Dear colleague,

A nucleus that follows one adiabatic state of a complex electronic Hamiltonian feels, besides the slope of its potential surface, a force at right angles to its velocity. I derive this Berry force here and then apply it to two states coupled by $Ve^{iWy}$. With the sign conventions stated below, a passage that converts one diabatic state fully into the other changes the transverse kinetic momentum by $-\hbar W$ on the lower surface and by $+\hbar W$ on the upper one.

## 1. Premises and conventions

I describe the nuclear motion by Cartesian coordinates $\mathbf R$, one mass $M$ and the momentum operator $\hat{\mathbf P}=-i\hbar\nabla$. Greek indices label Cartesian components, and $\partial_\alpha=\partial/\partial R_\alpha$. The total Hamiltonian is

$$\hat H=\frac{\hat{\mathbf P}^2}{2M}+H(\mathbf R).\tag{1}$$

I ask you to grant three premises.

1. **Electronic problem.** $H(\mathbf R)$ is a finite Hermitian matrix, smooth in $\mathbf R$, written in an orthonormal diabatic basis that does not depend on $\mathbf R$. It includes the spin-orbit coupling, and its elements may be complex. Its eigenvalues are non-degenerate in the region visited. If the electronic Hamiltonian splits into uncoupled blocks, $H$ stands for one block, and non-degeneracy is required within that block.
2. **Adiabatic motion.** The elements of the nuclear Hamiltonian that connect different adiabatic states are dropped.
3. **Classical nuclei.** In the resulting Hamiltonian, $\hat{\mathbf P}$ is replaced by a classical canonical momentum $\mathbf P$, and the motion obeys Hamilton's equations.

The adiabatic states, chosen orthonormal and smooth, and their derivative couplings are defined by

$$H|k\rangle=E_k|k\rangle,\qquad \mathbf d_{jk}=\langle j|\nabla k\rangle .$$

Differentiating $\langle j|k\rangle=\delta_{jk}$ gives $\langle\nabla j|k\rangle+\langle j|\nabla k\rangle=0$, that is,

$$\mathbf d_{kj}=-\mathbf d_{jk}^{*}.\tag{2}$$

The diagonal element $\mathbf d_{kk}$ is therefore purely imaginary, and the Berry connection

$$\mathbf A_k=i\hbar\,\mathbf d_{kk}\tag{3}$$

is a real vector with the dimension of a momentum. My dot products contain no complex conjugation, and $|\mathbf d|^2$ means $\mathbf d^*\cdot\mathbf d$.

## 2. The Hamiltonian on one surface

Expand the full wavefunction as $\Psi=\sum_k\chi_k(\mathbf R)|k\rangle$. The momentum operator acts on both factors of each term, so

$$\langle j|\hat{\mathbf P}\Psi\rangle=\hat{\mathbf P}\chi_j-i\hbar\sum_k\mathbf d_{jk}\chi_k .$$

On the column of amplitudes $\chi_k$ the momentum thus acts as the matrix operator $\hat{\mathbf P}-i\hbar\mathbf d$. The adiabatic states are complete in the electronic space, so I may apply this rule twice, and (1) becomes

$$\hat H_{\rm ad}=\frac{(\hat{\mathbf P}-i\hbar\mathbf d)^2}{2M}+E,\tag{4}$$

where $E$ is the diagonal matrix of the $E_k$. Premise 1 suffices for this step.

The $kk$ element of the square is a sum over an intermediate state $j$. The term $j=k$ gives $(\hat{\mathbf P}-\mathbf A_k)^2$. Each term with $j\ne k$ gives $(-i\hbar)^2\,\mathbf d_{kj}\cdot\mathbf d_{jk}$, which equals $\hbar^2|\mathbf d_{jk}|^2$ by (2). Premises 2 and 3 then leave the classical Hamiltonian

$$h_k=\frac{(\mathbf P-\mathbf A_k)^2}{2M}+E_k+\Phi_k,\qquad \Phi_k=\frac{\hbar^2}{2M}\sum_{j\ne k}|\mathbf d_{jk}|^2.\tag{5}$$

I write $U_k=E_k+\Phi_k$ for the scalar potential, which includes the diagonal correction $\Phi_k$.

## 3. The Berry force

Hamilton's first equation gives the velocity $\mathbf v=\dot{\mathbf R}$ and defines the kinetic momentum $\boldsymbol\Pi$:

$$\boldsymbol\Pi=M\mathbf v=\mathbf P-\mathbf A_k.\tag{6}$$

Hamilton's second equation reads

$$\dot P_\alpha=-\partial_\alpha h_k=\sum_\beta v_\beta\,\partial_\alpha A_{k\beta}-\partial_\alpha U_k .$$

Along the trajectory the connection changes at the rate $\dot A_{k\alpha}=\sum_\beta v_\beta\,\partial_\beta A_{k\alpha}$. Subtracting this from $\dot P_\alpha$ gives

$$\dot\Pi_\alpha=-\partial_\alpha U_k+\sum_\beta\Omega^{k}_{\alpha\beta}v_\beta,\qquad \Omega^k_{\alpha\beta}=\partial_\alpha A_{k\beta}-\partial_\beta A_{k\alpha}.\tag{7}$$

The term proportional to the velocity is the Berry force $\mathbf F_k$, and $\Omega^k$ is the Berry curvature, here including a factor $\hbar$.

To express the curvature through the couplings, insert $A_{k\beta}=i\hbar\langle k|\partial_\beta k\rangle$. The second derivatives of $|k\rangle$ cancel, and the two remaining terms are complex conjugates:

$$\Omega^k_{\alpha\beta}=i\hbar\big(\langle\partial_\alpha k|\partial_\beta k\rangle-\langle\partial_\beta k|\partial_\alpha k\rangle\big)=-2\hbar\,\mathrm{Im}\,\langle\partial_\alpha k|\partial_\beta k\rangle .$$

Now insert $\sum_j|j\rangle\langle j|=1$ and use $\langle\partial_\alpha k|j\rangle=-d^\alpha_{kj}$. The term $j=k$ is a product of two imaginary numbers and has no imaginary part, so

$$\Omega^k_{\alpha\beta}=2\hbar\,\mathrm{Im}\sum_{j\ne k}d^\alpha_{kj}\,d^\beta_{jk}.\tag{8}$$

Contracting with the velocity gives the first result:

$$\boxed{\;\mathbf F_k=2\hbar\,\mathrm{Im}\sum_{j\ne k}\mathbf d_{kj}\,(\mathbf v\cdot\mathbf d_{jk})\;}\tag{9}$$

For motion in a plane, (7) reduces to $\mathbf F_k=\Omega^k_{xy}\,(v_y,-v_x)$, which has the Lorentz form $\mathbf v\times\Omega^k_{xy}\hat{\mathbf z}$. Four properties follow.

**The force does no work.** By (2),

$$\mathbf v\cdot\mathbf F_k=-2\hbar\,\mathrm{Im}\sum_{j\ne k}|\mathbf v\cdot\mathbf d_{jk}|^2=0 .$$

Hence $\boldsymbol\Pi^2/2M+U_k$ is constant along a trajectory.

**It is independent of the phases of the states.** If you replace $|k\rangle$ by $e^{i\gamma_k(\mathbf R)}|k\rangle$, an off-diagonal $\mathbf d_{jk}$ acquires the factor $e^{i(\gamma_k-\gamma_j)}$ and $\mathbf d_{kj}$ the inverse factor, so (9) is unchanged. The connection changes by $-\hbar\nabla\gamma_k$. The amplitude $\chi_k$ acquires $e^{-i\gamma_k}$, so the canonical momentum changes by the same $-\hbar\nabla\gamma_k$, and the kinetic momentum (6) is unchanged.

**It needs a complex Hamiltonian.** For real $H$ the non-degenerate eigenvectors can be chosen locally real, which makes every $\mathbf d_{jk}$ real and (9) zero. Replacing a complex $H$ by $H^*$ keeps the energies, conjugates the couplings and reverses the force. A spin-orbit Hamiltonian made of two blocks $H$ and $H^*$ therefore has pairs of identical surfaces with opposite Berry forces at equal velocity.

**For two states the curvature is opposite on the two surfaces.** Label the states 0 and 1. Equation (2) gives $d^\alpha_{10}d^\beta_{01}=(d^\alpha_{01}d^\beta_{10})^*$, so (8) yields $\Omega^1=-\Omega^0$.

## 4. The two-state model

Let the nucleus move in the $xy$ plane, with $x$ the direction of passage and $y$ the transverse direction. In the diabatic basis $|a\rangle,|b\rangle$ I take

$$H=G(x)\begin{pmatrix}-\cos\theta(x)&\sin\theta(x)\,e^{iWy}\\ \sin\theta(x)\,e^{-iWy}&\cos\theta(x)\end{pmatrix}.\tag{10}$$

The sign convention is $\langle a|H|b\rangle=Ve^{iWy}$, with $V=G\sin\theta$ and a constant $W>0$. The half-gap $G(x)$ is positive and tends to a positive constant at each end. The mixing angle $\theta$ rises from $0$ at $x\to-\infty$ to $\pi$ at $x\to+\infty$, and its derivative $\theta'$ vanishes at both ends. Thus the coupling vanishes far from the crossing, and $|a\rangle$ is the lower state on the left and the upper state on the right.

With $c=\cos(\theta/2)$ and $s=\sin(\theta/2)$, the eigenvectors are

$$|0\rangle=\begin{pmatrix}c\\-s\,e^{-iWy}\end{pmatrix},\qquad |1\rangle=\begin{pmatrix}s\,e^{iWy}\\c\end{pmatrix}.\tag{11}$$

You can verify them with the identities $c\cos\theta+s\sin\theta=c$ and $c\sin\theta-s\cos\theta=s$. The eigenvalues are $E_k=\sigma_kG$, where $\sigma_0=-1$ marks the lower surface and $\sigma_1=+1$ the upper one. I measure the progress of the passage by

$$u(x)=s^2=\tfrac12(1-\cos\theta),$$

which is the weight of $|b\rangle$ in $|0\rangle$ and of $|a\rangle$ in $|1\rangle$. It rises from 0 to 1, with $u'=\tfrac12\theta'\sin\theta$ and $\sin^2\theta=4u(1-u)$.

Differentiating (11) and taking the scalar products gives, as $(x,y)$ components,

$$\mathbf d_{00}=-\mathbf d_{11}=(0,\,-iWu),$$

$$\mathbf d_{01}=\tfrac12e^{iWy}\,(\theta',\;iW\sin\theta),\qquad \mathbf d_{10}=\tfrac12e^{-iWy}\,(-\theta',\;iW\sin\theta).\tag{12}$$

Equations (3) and (5) then give the connection and a diagonal correction common to both surfaces:

$$\mathbf A_k=(0,\,-\sigma_k\hbar Wu),\qquad \Phi=\frac{\hbar^2}{8M}\left(\theta'^2+W^2\sin^2\theta\right).\tag{13}$$

From (8) and (12), the curvature on the lower surface is

$$\Omega^0_{xy}=2\hbar\,\mathrm{Im}\,(d^x_{01}d^y_{10})=\tfrac12\hbar W\theta'\sin\theta=\hbar Wu',$$

which agrees with $\partial_xA_{0y}$ from (13). The Berry force on either surface is therefore

$$\mathbf F_k=\sigma_k\hbar W\,u'(x)\,(-v_y,\;v_x).\tag{14}$$

## 5. The transverse shift

The scalar potential $\sigma_kG+\Phi$ does not depend on $y$, so the Berry force is the entire transverse force:

$$\dot\Pi_y=\sigma_k\hbar W\,u'\,\dot x=\sigma_k\hbar W\,\frac{du}{dt}.$$

The right side is a total time derivative. For a nucleus that enters from the left, where $u=0$, with kinetic momentum $(p_x,p_y)$, integration gives

$$\Pi_y(x)=p_y+\sigma_k\hbar W\,u(x).\tag{15}$$

If the nucleus reaches the right side, where $u=1$, you obtain the second result:

$$\boxed{\;\Delta\Pi_y=-\hbar W\ \text{ (lower surface)},\qquad \Delta\Pi_y=+\hbar W\ \text{ (upper surface)}\;}\tag{16}$$

The mass, the speed, the gap and the shape of $\theta(x)$ have all dropped out. Between two arbitrary points the shift is $\sigma_k\hbar W$ times the change in $u$. A nucleus that turns back and leaves on the left therefore has no net shift, and a passage from right to left has the shift opposite to (16).

The shift belongs to the kinetic momentum. With the phases chosen in (11), $h_k$ does not contain $y$, so the canonical momentum stays at $P_y=p_y$ and the whole change resides in $-A_{ky}$. On the right, the lower state is $|0\rangle=-e^{-iWy}|b\rangle$, and a wave $e^{ip_yy/\hbar}|0\rangle$ equals $-e^{i(p_y-\hbar W)y/\hbar}|b\rangle$. Its momentum in the fixed diabatic basis is $p_y-\hbar W$, so $\Pi_y$ is the momentum you would assign to the outgoing particle from its velocity.

## 6. The shift from diagonalising the phase-space Hamiltonian

I now keep the off-diagonal elements that premise 2 discards. Replacing $\hat{\mathbf P}$ by $\mathbf P$ in the whole matrix (4), with the phases of (11), defines the phase-space Hamiltonian.

Its diagonal elements are the $h_k$. When you insert (13) into (5), the term $\hbar^2W^2u^2$ from the squared connection combines with $\hbar^2W^2u(1-u)$ from $2M\Phi$ to give $\hbar^2W^2u$. In the off-diagonal element, the terms quadratic in $\mathbf d$ are proportional to $(\mathbf d_{00}+\mathbf d_{11})\cdot\mathbf d_{01}$, which vanishes by (12). The matrix is thus

$$\frac{(\mathbf P-i\hbar\mathbf d)^2}{2M}+E=\begin{pmatrix}T-D&C\\C^*&T+D\end{pmatrix},\tag{17}$$

with

$$T=\frac{\mathbf P^2+\hbar^2W^2u+\tfrac14\hbar^2\theta'^2}{2M},\qquad D=G+\frac{\hbar WP_y\,u}{M},$$

$$C=-\frac{i\hbar}{M}\,\mathbf P\cdot\mathbf d_{01},\qquad |C|^2=\frac{\hbar^2\left(P_x^2\theta'^2+P_y^2W^2\sin^2\theta\right)}{4M^2}.$$

I take $D>0$ along the path, so that the diagonal elements keep the order of the adiabatic energies. The eigenvalues are

$$\lambda_k=T+\sigma_k\sqrt{D^2+|C|^2}.\tag{18}$$

Since $h_k=T+\sigma_kD$ and $\sqrt{D^2+|C|^2}\le D+|C|^2/2D$, they obey

$$|\lambda_k-h_k|\le\frac{|C|^2}{2D}.\tag{19}$$

Now let $\lambda_k$ generate the classical motion in place of $h_k$. It does not contain $y$, so $P_y$ is again constant, and the transverse velocity follows from

$$M\dot y=M\frac{\partial\lambda_k}{\partial P_y}=P_y+\sigma_k\,\frac{\hbar WuD+\hbar^2W^2P_y\sin^2\theta/4M}{\sqrt{D^2+|C|^2}} .$$

At both ends $\sin\theta$ and $\theta'$ vanish, so $C=0$ and the square root equals $D$. Then $M\dot y=P_y$ on the left and $M\dot y=P_y+\sigma_k\hbar W$ on the right. Diagonalising (17) therefore reproduces (16) for a completed passage.

## 7. The shift in the quantum problem

For the model (10), a conservation law fixes the outgoing momenta without premises 2 and 3. Let $S=\mathrm{diag}(1,-1)$ in the diabatic basis, and define

$$\hat K=\hat P_y-\tfrac12\hbar W S .$$

This operator commutes with the kinetic energy. The commutator $[\hat P_y,H]=-i\hbar\,\partial_yH$ has zero diagonal and the off-diagonal elements $\hbar WH_{ab}$ and $-\hbar WH_{ba}$. The commutator $[S,H]$ has zero diagonal and the off-diagonal elements $2H_{ab}$ and $-2H_{ba}$. The two contributions to $[\hat K,H]$ cancel, so

$$[\hat K,\hat H]=0.\tag{20}$$

Scattering states can thus be chosen with a definite eigenvalue $K$. In such a state the $|a\rangle$ component has transverse momentum $K+\tfrac12\hbar W$ and the $|b\rangle$ component has $K-\tfrac12\hbar W$. A conversion $a\to b$ changes the transverse momentum by $-\hbar W$, a conversion $b\to a$ changes it by $+\hbar W$, and a wave that leaves in its original diabatic state keeps its transverse momentum.

Transmission on the lower surface is $a\to b$, and transmission on the upper surface is $b\to a$, which gives (16) once more. A wave that is transmitted but changes surface keeps its diabatic label and is not shifted. The role of premise 2 is thus to select the channels that stay on one surface, while the size of the shift is set by (20).

## 8. The condition for passage

Because the Berry force does no work, the longitudinal motion must supply any gain in transverse kinetic energy. I return to premises 1 to 3 and now take $G$ constant, so that both $E_k$ are flat. Equating $h_k=T+\sigma_kD$ to its incoming value, with $P_x=\Pi_x$ and $P_y=p_y$, gives

$$\Pi_x^2=p_x^2-\hbar W\,(\hbar W+2\sigma_kp_y)\,u-\tfrac14\hbar^2\theta'^2.\tag{21}$$

For the profile I choose, with a width $L$,

$$\cos\theta=-\tanh(x/L),\qquad \sin\theta=\mathrm{sech}(x/L).\tag{22}$$

Differentiating the first relation gives $\theta'=\sin\theta/L$, and hence $\theta'^2=4u(1-u)/L^2$. At normal incidence, $p_y=0$ and $p_x=p>0$, equation (21) becomes the same on both surfaces:

$$\Pi_x^2=p^2-\hbar^2\left[W^2u+\frac{u(1-u)}{L^2}\right].\tag{23}$$

The derivative of the bracket with respect to $u$ is $W^2+(1-2u)/L^2$, which is positive for $u<1$ provided $WL\ge1$. Under that condition the bracket rises monotonically from 0 to $W^2$. A nucleus with $p<\hbar W$ then meets a turning point and is reflected, although $E_k$ is flat. A nucleus with $p>\hbar W$ passes and leaves with its initial speed, at an angle $\varphi_k$ measured from the $x$ axis towards $+y$:

$$\Pi_x^{\rm out}=\sqrt{p^2-\hbar^2W^2},\qquad \sin\varphi_k=\sigma_k\frac{\hbar W}{p}.\tag{24}$$

## 9. A numerical illustration

I use atomic units (a.u.), in which $\hbar$, the electron mass, the bohr and the hartree equal one. Take $W$ = 5 a.u. and $M$ = 1000 a.u., with the profile (22), an assumed width $L$ = 1 a.u. and an assumed constant half-gap $G$ = 0.1 a.u. The numbers that follow belong to this model.

Send the nucleus in along $x$ with $p$ = 10 a.u., a kinetic energy of 1.36 eV. Here $WL>1$, so the threshold for passage is $\hbar^2W^2/2M$ = 0.340 eV, and the incoming energy lies above it. Equations (13), (15) and (23) give the following values, with momenta in a.u.

| Position | $u$ | $\Pi_x$, both surfaces | $\Pi_y$, lower | $\Pi_y$, upper | $\Phi$ (meV) |
|---|---|---|---|---|---|
| $x\to-\infty$ | 0 | 10 | 0 | 0 | 0 |
| $x=0$ | 1/2 | 9.34 | −2.50 | 2.50 | 88.4 |
| $x\to+\infty$ | 1 | 8.66 | −5 | 5 | 0 |

At $x=0$ you have $u'=1/2L$, and the curvature on the lower surface is 2.50 a.u. The Berry force (14) there has the components $F_x$ = −0.00625 a.u. and $F_y$ = −0.0234 a.u., perpendicular to the velocity. On the upper surface $F_x$ is the same and $F_y$ is reversed.

The transverse momenta separate within a few widths $L$ of the crossing and level off at $-\hbar W$ on the lower surface and $+\hbar W$ on the upper one. You see this in the plot of (15) and (23) against $x$, drawn for normal incidence with $p$ = 10 a.u., $W$ = 5 a.u. and $L$ = 1 a.u. Over the same stretch $\Pi_x$ falls to 8.66 a.u. on both surfaces, because the longitudinal motion supplies the transverse kinetic energy.

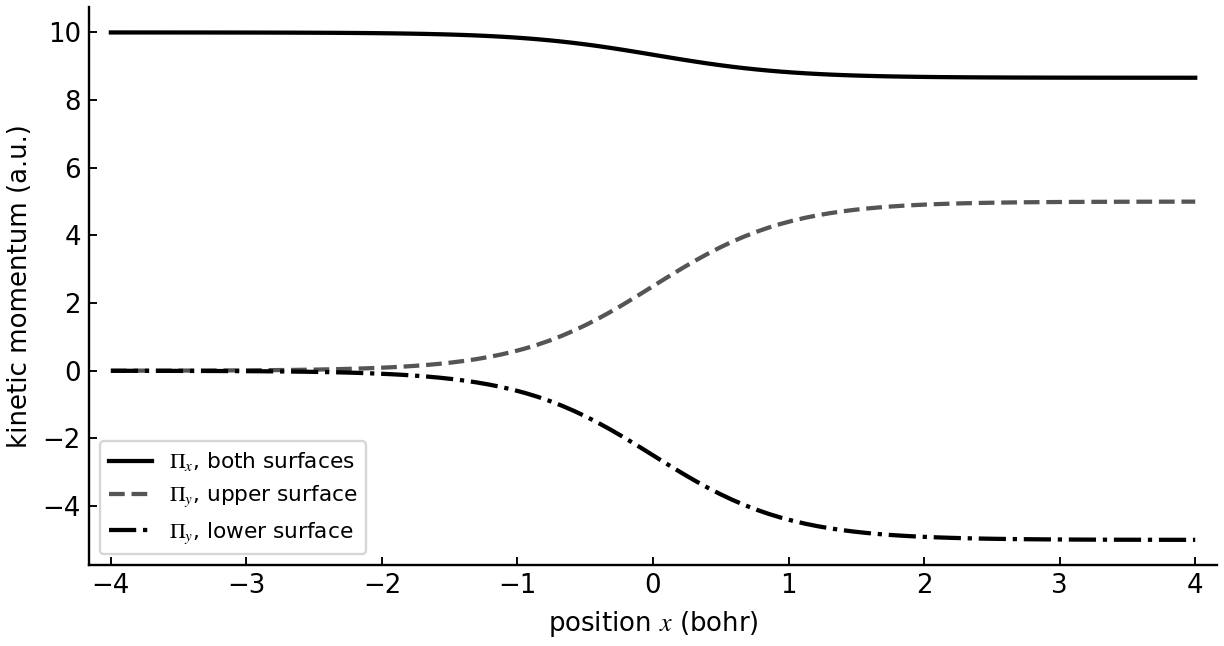

Along these trajectories $P_y=0$, $P_x\le p$ and $\theta'\le1/L$, so $D=G$ and $|C|\le\hbar p/2ML$. With the phases of (11), the element $C$ of (17) therefore has a magnitude of at most 0.0250 times the gap $2G$. By (19), the eigenvalues of the phase-space Hamiltonian differ from $h_k$ by at most 3.40 meV.

The nucleus leaves with a transverse velocity of magnitude $\hbar W/M$ = 10.9 km/s. By (24) its deflection is -30.0° on the lower surface and 30.0° on the upper one.

For incidence on the lower surface, the kinetic energy is below the gap of 5.44 eV, so the upper channel is closed at both ends. The conservation law (20) then assigns the whole transmitted wave of the quantum problem to the state $|b\rangle$ with transverse momentum −5 a.u., and you would find it at the same angle of -30.0°.